A spin doublet on a quantum dot between two superconductors can carry no supercurrent and still leave its energy recorded in the current-phase relation. The record is an area.

Consider one dot level $\varepsilon$ with repulsion $U$, coupled equally to two leads whose superconducting gap is taken to infinity. The leads then act only through a pairing amplitude $\Gamma\cos(\phi/2)$, where $\Gamma$ is the total coupling and $\phi$ the phase difference. With $\xi=\varepsilon+U/2$, the lower singlet and the doublet are separated by

$$E_D-E_S=R-\frac U2,\qquad R=\sqrt{\xi^2+\Gamma^2\cos^2\frac\phi2}.$$

In panel (a), $R$ is the distance of a point from the origin and $U/2$ is the radius of the dome. The splitting is therefore the distance from the point to the dome, measured along a radius. Varying the phase moves the junction along the dotted vertical line; the two levels cross at $\phi_c$.

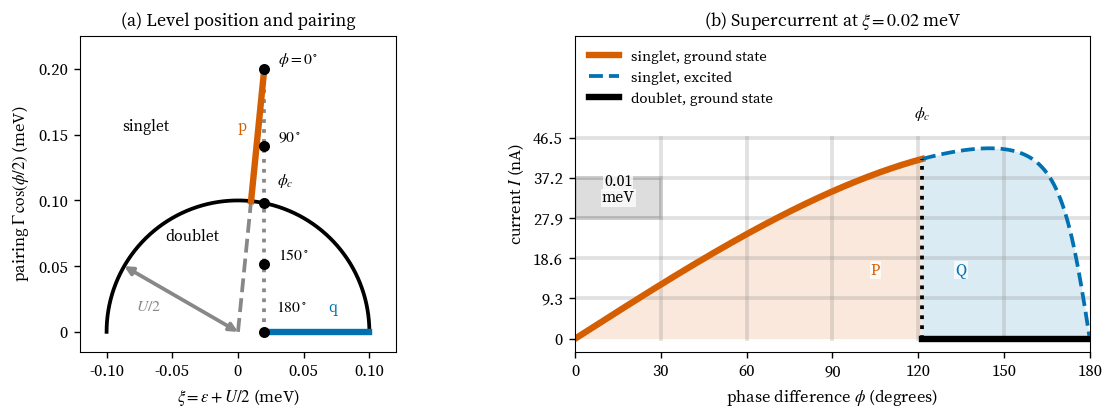

Panel (b) contains the same distances. Each state carries the current $I=(2e/\hbar)\,\partial E/\partial\phi$. The doublet energy does not depend on $\phi$, so the singlet current $I_S$ alone determines how the splitting changes. Integrating from the crossing, where the splitting vanishes, gives

$$E_D(\phi)-E_S(\phi)=\frac{\hbar}{2e}\int_\phi^{\phi_c}I_S\,d\phi'.$$

One grid tile, 30° wide and 9.3 nA high, is worth 0.01 meV.

Take the splitting at 90°, which neither panel plots. Between there and $\phi_c$ the orange curve has a mean height of about 38 nA over some 31°. That makes $(38/9.3)\times(31/30)\approx4.2$ tiles, or 0.042 meV. Panel (a) provides an independent reading: the 90° point lies at $\xi=0.02$ meV and a pairing of about 0.14 meV, hence $\sqrt{0.02^2+0.14^2}-0.10\approx0.041$ meV. Extending the area back to zero phase gives all of P, whose energy is the length of segment p.

Beyond $\phi_c$ the integral changes sign, and the area measures how far the singlet lies above the doublet. Count the tiles in Q, including the part under the steep descent towards 180°, and compare the result with the length of q on the horizontal axis. This energy belongs to the dashed branch. A junction that relaxes to its ground state follows the black line and gives no access to Q. To trace the dashed curve, the phase must be swept faster than stray quasiparticles can change the electron parity of the dot.

The construction also shows what the repulsion does. At fixed $\xi$ and $\Gamma$, $I_S$ depends on $\phi$ but not on $U$:

$$I_S=\frac e\hbar\,\frac{\Gamma^2\sin\phi}{2R}.$$

The repulsion only decides where the area is cut. Raise $U$ by 0.02 meV, retuning the gate to hold $\xi$, and the dome radius grows by 0.01 meV: exactly one tile passes from P to Q. Near the cut the curve is about 4.4 tiles high, so that tile occupies a strip $30^\circ/4.4\approx7^\circ$ wide. The crossing moves from 121° to about 114°, an estimate that requires no new curve.

At finite gap the doublet acquires a phase-dependent energy and a current $I_D$ of its own. The integrand becomes $I_S-I_D$, and the splitting is the area between the two current curves, each taken at that gap. For a gap of 1 meV and the other parameters unchanged, $I_D$ is about $-1.4$ nA at 150°. Its sign is opposite to that of the singlet current, so there it adds to the area: measuring down only to the zero line would miss part of the energy.